## Margin comments: dropping "read without noise" from the lattice reconstruction error

**Conventions.** A real, zero-mean, stationary field $f$ has covariance $\int S(\mathbf k)e^{i\mathbf k\cdot\mathbf r}d^2k$. It is read on an infinite lattice of sites $\mathbf R$ with cell area $A$, reciprocal vectors $\mathbf G$ and Brillouin zone (BZ) area $\Omega=(2\pi)^2/A$. Define

$$P=\sum_{\mathbf G}S(\mathbf k+\mathbf G),\qquad Q=\sum_{\mathbf G}S(\mathbf k+\mathbf G)^2,$$

and assume $P$ has a positive lower bound. For noise-free readings, the least cell-averaged mean-square error of linear reconstruction is

$$E_0=\int S\,d^2k-\int_{\rm BZ}\frac QP\,d^2k .$$

**Where the assumption enters.** Let each reading $y_{\mathbf R}$ carry zero-mean noise of variance $\sigma^2$, uncorrelated between sites and with $f$. Lattice translation symmetry lets us write the estimate as $\sum_{\mathbf R}w(\mathbf r-\mathbf R)y_{\mathbf R}$. Put $W=A^{-1}\int w\,e^{-i\mathbf k\cdot\mathbf r}d^2r$.

By Poisson summation, a wave $e^{i\mathbf k\cdot\mathbf r}$ is reconstructed as $\sum_{\mathbf G}W(\mathbf k+\mathbf G)e^{i(\mathbf k+\mathbf G)\cdot\mathbf r}$. These terms are orthogonal over a cell, so the averaged squared error is $|1-W(\mathbf k)|^2+\sum_{\mathbf G\ne0}|W(\mathbf k+\mathbf G)|^2$. Weight this by $S$, integrate, and shift each term by its $\mathbf G$.

The noise adds $\sigma^2\sum_{\mathbf R}w(\mathbf r-\mathbf R)^2$. By Parseval's theorem its cell average is $N\int|W|^2d^2k$, with $N=\sigma^2/\Omega$. Together,

$$E[W]=\int\left[S-2S\,\mathrm{Re}\,W+(P+N)|W|^2\right]d^2k.\tag{1}$$

The assumption enters here alone, as $N=0$.

**Minimising without it.** Completing the square gives $W=S/(P+N)$. Since $P$ is periodic, the integral of $S^2/(P+N)$ folds into one zone:

$$E=\int S\,d^2k-\int_{\rm BZ}\frac{Q}{P+N}\,d^2k.\tag{2}$$

Setting $N=0$ recovers $E_0$.

**The first correction.** Insert the identity

$$\frac1{P+N}=\frac1P-\frac N{P^2}+\frac{N^2}{P^2(P+N)}$$

into (2):

$$E=E_0+g\sigma^2-\Delta,\qquad g=\frac1\Omega\int_{\rm BZ}\frac Q{P^2}\,d^2k,$$

$$0\le\Delta=N^2\int_{\rm BZ}\frac{Q\,d^2k}{P^2(P+N)}\le N^2\int_{\rm BZ}\frac Q{P^3}\,d^2k.\tag{3}$$

The first correction is $g\sigma^2$, and the remainder is of order $\sigma^4$. Because $S\ge0$, we have $Q\le P^2$ and hence $g\le1$: noise raises the least error by at most its own variance.

**What the two terms mean.** Putting the noise-free optimum $W=S/P$ into (1) gives $E_0+g\sigma^2$. Thus $g$ is the cell average of that interpolator's summed squared weights, and $\Delta$ is the gain from readjusting the weights for noise.

**Size on the overlay grid.** Take one site per exposure field on an infinite 26 mm by 33 mm rectangular grid. Model one overlay component by the covariance $s^2e^{-r^2/2\ell^2}$, so that

$$S=\frac{s^2\ell^2}{2\pi}e^{-k^2\ell^2/2}.$$

Assume $s$ = 2 nm, $\ell$ = 20 mm and $\sigma$ = 0.3 nm; the results below belong to this model. Integration over the rectangular zone gives $g$ = 0.788 and:

| Quantity | Value (nm²) |
|---|---|
| Noise-free error $E_0$ | 0.429 |
| First correction $g\sigma^2$ | 0.0709 |
| Remainder $\Delta$ | 0.00243 |
| Upper bound on $\Delta$ from (3) | 0.00260 |
| Full error $E$ from (2) | 0.498 |

The first correction is 17% of $E_0$, and readjusting the weights recovers 3.4% of that correction. With optimal weights in both cases, noise raises the root-mean-square reconstruction error from 0.655 nm to 0.706 nm.

How noisy can the readings be before the first correction stops being enough? The plot shows $E_0+g\sigma^2$ and the lower bound on $E$ from (3) against $\sigma$, for the same grid with $s$ = 2 nm and $\ell$ = 20 mm; the full error lies between the two curves. At the assumed $\sigma$ = 0.3 nm, where the point marks $E$, they differ by only 0.00260 nm², but the gap grows as $\sigma^4$ and reaches 0.21 nm² at $\sigma$ = 0.9 nm, where (3) no longer fixes the error closely.

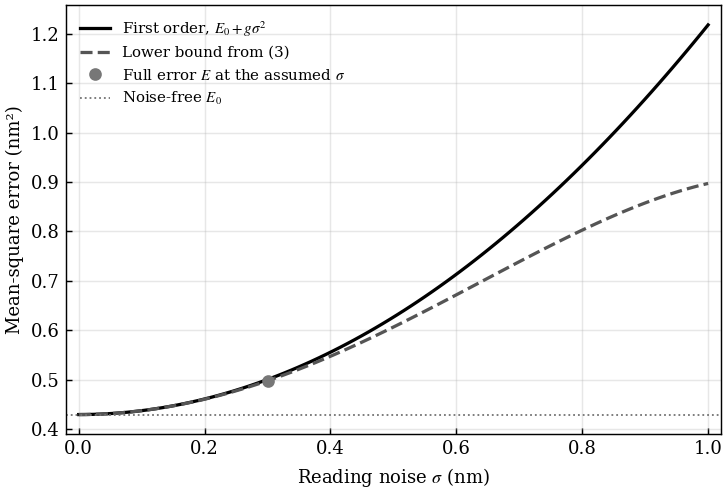

